# Width scaling of selectivity loss on a dielectric strip between copper lines

## 1. The model

In selective cobalt capping, cobalt is to grow on the copper lines and not on the dielectric between them. We measure the loss of selectivity by $N$, the number of stable cobalt nuclei formed on the dielectric per unit length of line during a deposition of duration $t$. The question is how $N$ responds when one condition is changed. At each prompt, decide on the sign and estimate the size before reading on.

The dielectric is a long, flat strip $0<x<L$ with a copper line on either side, at temperature $T$. The premises are these.

1. Decomposition of the precursor creates cobalt adatoms on the strip at a uniform flux $F$, counted in atoms per unit area and time.
2. The adatoms, of areal density $n(x)$, diffuse and do not desorb. They hop on a square lattice of $n_s$ equivalent sites per unit area, with total attempt frequency $\nu$ and barrier $E_d$.
3. Both copper edges are perfect sinks: $n(0)=n(L)=0$.
4. Clusters are immobile. Those of up to $i$ atoms, the critical size, are in local equilibrium with the adatoms, and those of $i+1$ atoms are stable. A critical cluster captures adatoms at the rate $\sigma Dn$, where $D$ is the diffusion coefficient. The capture number $\sigma$ and the size $i$ are constants.
5. The adatom density is steady and is calculated without the loss of adatoms to clusters.

The squared hop length is $1/n_s$, so the random walk of premise 2 gives

$$D=\frac{\nu}{4n_s}\,e^{-E_d/k_BT}. \tag{1}$$

Let $E_i\ge 0$ be the energy needed to separate a critical cluster into $i$ adatoms. For dilute adatoms, with statistical weights set to one, the law of mass action gives the density of critical clusters as $n_i=n_s(n/n_s)^i e^{E_i/k_BT}$. Each capture by such a cluster makes a stable nucleus, so the nucleation rate per unit area is

$$J=\sigma Dn\,n_i=\sigma Dn_s^2\,e^{E_i/k_BT}\left(\frac{n}{n_s}\right)^{i+1}\equiv Kn^{i+1}. \tag{2}$$

The coefficient $K$ contains one power of $D$.

## 2. From the profile to the nucleation rate

> **Predict.** How does the adatom density at the centre of the strip depend on the width?

An adatom must travel a distance of order $L$ to reach a sink, which takes a time of order $L^2/D$. The density is the arrival flux times this residence time, so it should be of order $FL^2/D$.

The steady balance is $Dn''+F=0$, where primes denote derivatives with respect to $x$. With premise 3 its solution is

$$n(x)=\frac{F}{2D}\,x(L-x),\qquad n_{\max}=\frac{FL^2}{8D}. \tag{3}$$

Each edge collects $Dn'(0)=FL/2$ atoms per unit length and time, half of the supply.

> **Predict.** Which power of $L$ appears in the nucleation rate per unit length of strip, $R=\int_0^L J\,dx$?

The density contributes $L^2$, raised to the power $i+1$, and the area available per unit length contributes one more factor $L$. The exponent should be $2(i+1)+1=2i+3$.

Insert (3) in (2) and substitute $x=Lu$:

$$R=K\left(\frac{F}{2D}\right)^{i+1}L^{2i+3}\,B(i+2,i+2). \tag{4}$$

The remaining integral is Euler's beta function, written $B_i$ for short:

$$B_i=B(i+2,i+2)=\int_0^1[u(1-u)]^{i+1}\,du=\frac{[(i+1)!]^2}{(2i+3)!}.$$

Thus $B_1=1/30$ and $B_2=1/140$. The rate is steady, so $N=Rt$. Writing out $K$ collects all the dependences in one formula:

$$N=\frac{\sigma B_i}{2^{i+1}}\;n_s^{1-i}\,e^{E_i/k_BT}\;\frac{F^{i+1}}{D^{i}}\;L^{2i+3}\,t. \tag{5}$$

The positions of the nuclei follow the normalised weight $[u(1-u)]^{i+1}/B_i$. This beta distribution has its mean at the centre and a standard deviation in $x$ of $L/(2\sqrt{2i+5})$, which is $L/6$ for $i=2$.

## 3. A reference case

The given conditions are $L$ = 30 nm, $T$ = 500 K and $t$ = 30 s. The parameters in the table are assumed values for a model dielectric, and every numerical result below belongs to this model.

| Assumed parameter | Value |
|---|---|
| Adatom flux $F$ | 10¹² cm⁻² s⁻¹ |
| Site density $n_s$ | 10¹⁵ cm⁻² |
| Attempt frequency $\nu$ | 10¹³ s⁻¹ |
| Hopping barrier $E_d$ | 0.6 eV |
| Critical size $i$ | 2 |
| Binding energy $E_i$ | 0.3 eV |
| Capture number $\sigma$ | 2 |

Equations (1) and (3) give $D$ = 2.24 × 10⁻⁹ cm²/s and $n_{\max}$ = 5.02 × 10⁸ cm⁻². Equation (4) then gives the reference count $N_{\rm ref}=Rt$ = 2.47 nuclei per millimetre of line.

> **Predict.** Premise 5 leaves out the initial transient, the adatoms used to make nuclei, and capture by nuclei already present. Which dimensionless number measures each?

A departure from (3) obeys the time-dependent diffusion equation and vanishes at the edges. Its slowest mode, $\sin(\pi x/L)$, decays with the time constant $t_D=L^2/(\pi^2D)$. The first measure is $t_D/t$ = 1.4 × 10⁻⁵.

Making nuclei uses $(i+1)R$ atoms per unit length and time out of a supply $FL$. The second measure is $(i+1)R/(FL)$ = 8.2 × 10⁻⁷.

A nucleus depletes the adatoms around it. Away from the nucleus this disturbance obeys Laplace's equation, and its mode of longest range is $\sin(\pi x/L)\,e^{-\pi|y|/L}$, with $y$ the distance along the strip. Each nucleus therefore disturbs a length of order $L$. The third measure is the disturbed fraction of the strip, of order $NL$ = 7.4 × 10⁻⁵.

All three are below one part in a thousand, so the reference case is consistent with premise 5.

## 4. Change the width

> **Predict.** The strip is made twice as wide, with everything else fixed. It now receives twice as many atoms. By what factor does $N$ change for $i=2$?

Doubling $L$ multiplies the density at each value of $u$ by 4. The local rate is cubic in the density and is multiplied by $4^3$. There is also twice the area, so the factor should be $2\times4^3=2^7$.

For a new width $L_1$, equation (5) gives

$$\frac{N}{N_{\rm ref}}=\left(\frac{L_1}{L}\right)^{2i+3}. \tag{6}$$

The table applies this to doubling and to narrowing the strip to 24 nm. Each factor is relative to the strip of reference width with the same $i$ and requires premise 5 to hold at both widths.

| $i$ | Exponent | Width doubled | Narrowed to 24 nm |
|---|---|---|---|
| 1 | 5 | 32 | 0.328 |
| 2 | 7 | 128 | 0.210 |
| 3 | 9 | 512 | 0.134 |

For $i=2$, a width reduction of 20 % removes 79 % of the nuclei. The number per unit area of dielectric, $N/L$, varies as $L^{2i+2}$, so narrow strips also have fewer nuclei for the same total area.

The third measure of Section 3 grows as $NL\propto L^{2i+4}$. In the reference case, with $i$ = 2 and $E_i$ = 0.3 eV, it is 0.019 at the doubled width and reaches one at 98.5 nm. With all other parameters at their reference values, premise 5 therefore restricts (6) to widths well below this value. For another $i$ or $E_i$, the limit must be recalculated from (5).

## 5. Change the flux

Take the cap thickness on the copper to be proportional to the dose $Ft$, with a fixed constant of proportionality.

> **Predict.** The flux is halved. What happens to $N$ if the time is unchanged? What happens if the time is doubled to keep the cap thickness?

Halving $F$ halves the density everywhere and divides the cubic rate by 8. Doubling the time gives back a factor 2. Both changes of recipe should lower $N$, to $1/8$ and to $1/4$ of the reference count.

For general $i$, equation (5) can be grouped as

$$N\propto F^{i+1}\,t=F^{i}\,(Ft). \tag{7}$$

The factor is $2^{-(i+1)}$ at fixed time and $2^{-i}$ at fixed dose. In the model the counts are 0.308 and 0.617 per millimetre. At fixed dose the same number of atoms lands on the strip, but fewer are present together.

> **Predict.** The strip is widened from 30 to 36 nm. Can a reduction of the flux by the same ratio restore $N$ at fixed cap thickness?

At fixed dose the width enters with the exponent $2i+3$ and the flux with the smaller exponent $i$, so a larger reduction is needed. Holding $F^iL^{2i+3}$ constant requires the new flux

$$F_1=F\left(\frac{L_1}{L}\right)^{-(2i+3)/i}. \tag{8}$$

The widening by itself multiplies $N$ by 3.58. To cancel it, the flux must fall to 0.528 of its reference value, and the deposition time must rise from 30 to 56.8 s.

## 6. Change the temperature

> **Predict.** The temperature is raised from 500 to 525 K at fixed $F$ and $t$. Adatoms now reach clusters faster. Does $N$ rise?

They also reach the copper faster. The capture rate brings one factor $D$, while the density brings $D^{-(i+1)}$, leaving $D^{-i}$. Heating also lowers the equilibrium factor $e^{E_i/k_BT}$. Both effects reduce $N$.

For the size, insert (1) in (5), which gives $N\propto\exp[(iE_d+E_i)/k_BT]$. At the reference temperature, $\ln N$ falls at the rate of one unit per $k_BT^2/(iE_d+E_i)$ = 14.4 K. The proposed step should lower $\ln N$ by between one and two.

For a new temperature $T_1$, define $b=1/(k_BT)-1/(k_BT_1)$, which is positive on heating. Then

$$\frac{N}{N_{\rm ref}}=e^{-(iE_d+E_i)\,b}. \tag{9}$$

The calculated factor is 0.191.

> **Predict.** Now let the precursor decomposition be thermally activated, $F\propto e^{-E_r/k_BT}$, and shorten the time to keep the dose fixed. Can the sign reverse?

By (7), the higher flux multiplies $N$ by $e^{iE_rb}$, which opposes (9). A sufficiently large $E_r$ must therefore reverse the sign. The product of the two factors is

$$\frac{N}{N_{\rm ref}}=e^{(iE_r-iE_d-E_i)\,b}. \tag{10}$$

Heating increases $N$ when $E_r>E_d+E_i/i$ and decreases it when $E_r$ is below this threshold, which is 0.75 eV in the model. For an assumed $E_r$ = 1.0 eV, the flux rises by a factor 3.02 and $N$ is multiplied by 1.74. The sign of the temperature response thus depends on which quantities are held fixed.

## 7. Change the edges

This section replaces premise 3 and keeps the others.

### One edge stops absorbing

> **Predict.** The edge at $x=L$ is made to reflect adatoms. Half of the sinks are gone. Does $N$ double?

A reflecting edge has $n'=0$, as does the centre of a strip with two sinks. The strip therefore has the profile of one half of a strip of width $2L$. The count should be half that of the doubled strip, far more than twice the reference count.

With $n(0)=0$ and $n'(L)=0$, the balance gives

$$n=\frac{F}{2D}\,x(2L-x).$$

This is (3) with $L$ replaced by $2L$. Integrating (2) over half of that symmetric profile gives

$$\frac{N}{N_{\rm ref}}=\frac12\,2^{2i+3}=2^{2i+2}, \tag{11}$$

a factor of 64 in the model. The maximum density is four times as large as before and lies at the reflecting edge, so the nucleation rate now peaks beside that copper line.

### Both edges absorb at a finite rate

Let each edge take up $sn$ atoms per unit length and time, where $s$ is a capture velocity. The conditions are $Dn'(0)=sn(0)$ and $-Dn'(L)=sn(L)$. Define the length $\lambda=D/s$ and the ratio $\varepsilon=\lambda/L$. An assumed $\lambda$ = 3 nm gives $\varepsilon$ = 0.10.

> **Predict.** Is the relative change in $N$ as small as $\varepsilon$?

Each edge must still remove $FL/2$, which now requires an edge density $FL/(2s)$. The whole parabola is lifted by this constant, equal to $4\varepsilon\,n_{\max}$. The rate at the centre rises by the factor $(1+4\varepsilon)^{i+1}$ = 2.74. Every other point starts from a lower density and gains a larger factor, so this is a lower bound for the factor in $N$.

The lifted profile is

$$n=\frac{FL^2}{2D}\,[u(1-u)+\varepsilon],$$

and therefore

$$\frac{N}{N_{\rm ref}}=P(\varepsilon)=\frac{1}{B_i}\int_0^1[u(1-u)+\varepsilon]^{i+1}\,du. \tag{12}$$

For $i=2$, expand the cube. The integrals of the first, second and third powers of $u(1-u)$ are $1/6$, $1/30$ and $1/140$, so

$$P(\varepsilon)=1+14\varepsilon+70\varepsilon^2+140\varepsilon^3.$$

The calculated factor is 3.24, above the bound as predicted.

> **Predict.** At fixed $\lambda$, is the dependence on width now steeper or weaker than $L^{2i+3}$?

The added density grows as $L$, whereas the parabola grows as $L^2$, so the dependence should be weaker. Differentiating $N\propto L^{2i+3}P(\lambda/L)$ gives

$$\frac{d\ln N}{d\ln L}=2i+3-\frac{\varepsilon}{P}\frac{dP}{d\varepsilon}. \tag{13}$$

The polynomial $P$ has degree $i+1$ and positive coefficients, so the subtracted term lies between 0 and $i+1$. The exponent therefore lies between $i+2$ and $2i+3$. In the model it is 6.01. Equating this exponent to $2i+3$ would give an apparent critical size of 1.5, below the value 2 that produced it.

## 8. Allow desorption

Restore the perfect sinks and change premise 2: adatoms now desorb with a mean lifetime $\tau$. Define the diffusion length $\ell=\sqrt{D\tau}$ and the ratio $q=L/\ell$. Take an assumed $\ell$ = 30 nm, so that $q$ = 1.0.

> **Predict.** Does $N$ rise or fall, and by how much?

Desorption is a second way to lose adatoms, so $N$ should fall. The two edges together remove adatoms at a rate of about $1/t_D$ per adatom, and desorption adds $1/\tau$. Since $t_D/\tau=q^2/\pi^2$, the density should be divided by about $1+q^2/\pi^2$. The estimated factor in $N$ is $(1+q^2/\pi^2)^{-(i+1)}$ = 0.749.

The balance becomes $Dn''+F-n/\tau=0$, with the solution

$$n=\frac{FL^2}{2D}\,\phi(u),\qquad \phi(u)=\frac{2}{q^2}\left[1-\frac{\cosh[q(u-\tfrac12)]}{\cosh(q/2)}\right]. \tag{14}$$

The difference between this profile and (3) vanishes at both edges and has the positive second derivative $n/(D\tau)$ between them. It is therefore negative inside the strip, which proves the sign. The size follows from

$$\frac{N}{N_{\rm ref}}=\frac{1}{B_i}\int_0^1\phi^{\,i+1}\,du. \tag{15}$$

Numerical integration gives 0.747, within one per cent of the estimate.

As $q\to0$, $\phi$ tends to $u(1-u)$ and (4) is recovered. As $q\to\infty$, the density tends to $F\tau$ at every interior value of $u$, and $R$ approaches $K(F\tau)^{i+1}L$. The count is then proportional to the width. The exponent $2i+3$ thus belongs to the narrow-strip limit $L\ll\ell$.

Finite edge capture pulls the width exponent furthest below $2i+3$ on narrow strips, whereas desorption does so on wide ones. The figure plots the local exponent $d\ln N/d\ln L$ against $L$ for $i$ = 2, from (13) with $\lambda$ = 3 nm and, separately, from (14) with $\ell$ = 30 nm. The horizontal line is the value $2i+3$ = 7 for perfect sinks without desorption.

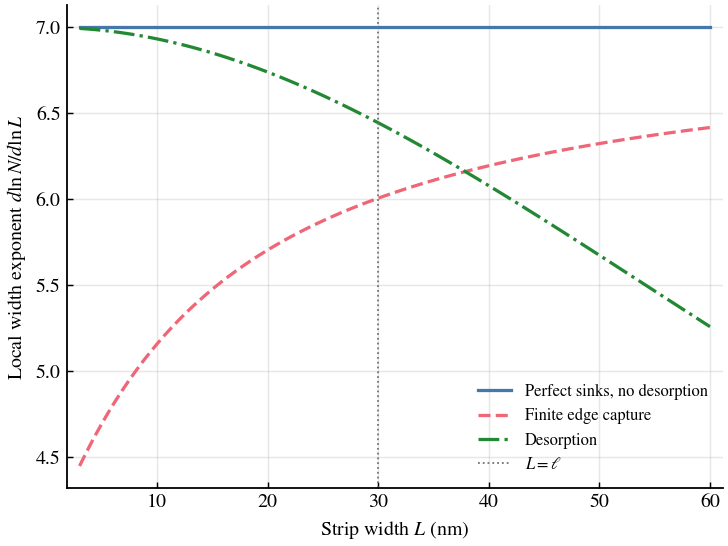

## 9. Make the width uneven

Return to the original five premises. Let half of the line length have the width $L(1+\delta)$ and half the width $L(1-\delta)$, with $\delta$ = 0.1. Take the sections to be long compared with $L$, and apply (4) to each without a contribution from the junctions.

> **Predict.** The mean width and the total area are unchanged. Is $N$ unchanged?

The function $L^p$, with $p=2i+3$, is convex, so the wide sections gain more nuclei than the narrow ones lose. The terms linear in $\delta$ cancel, and the quadratic terms suggest the factor $1+p(p-1)\delta^2/2$ = 1.210.

Averaging (6) over the two kinds of section gives

$$\frac{N}{N_{\rm ref}}=\frac{(1+\delta)^p+(1-\delta)^p}{2}. \tag{16}$$

For $i=2$ this is $1+21\delta^2+35\delta^4+7\delta^6$ = 1.214. The wide sections make up half of the length and carry 80 % of the nuclei.

## 10. The responses together

Each row gives one change from the reference case of the model.

| Change | $N/N_{\rm ref}$ | Nuclei per mm |
|---|---|---|
| Width doubled | 128 | 316 |
| Width reduced to 24 nm | 0.210 | 0.517 |
| Flux halved, same time | 0.125 | 0.308 |
| Flux halved, same dose | 0.250 | 0.617 |
| Heated to 525 K, same flux and time | 0.191 | 0.470 |
| Heated to 525 K, activated flux, same dose | 1.74 | 4.29 |
| One edge reflecting | 64 | 158 |
| Finite edge capture, $\lambda$ = 3 nm | 3.24 | 7.99 |
| Desorption, $\ell$ = 30 nm | 0.747 | 1.84 |
| Uneven width, $\delta$ = 0.1 | 1.21 | 2.99 |

> **Predict.** One edge is reflecting. To what width must the strip be reduced to bring the count back to $N_{\rm ref}$?

A strip of width $L/2$ with one reflecting edge reproduces one half of the reference profile and has the count $N_{\rm ref}/2$. The required width must therefore be more than $L/2$, and the steep power law suggests that it is not much more.

Combining (6) and (11) gives the condition $2^{2i+2}(L_1/L)^{2i+3}=1$, so

$$L_1=2^{-(2i+2)/(2i+3)}\,L. \tag{17}$$

For $i=2$ this is 0.552 of the reference width, or 16.6 nm.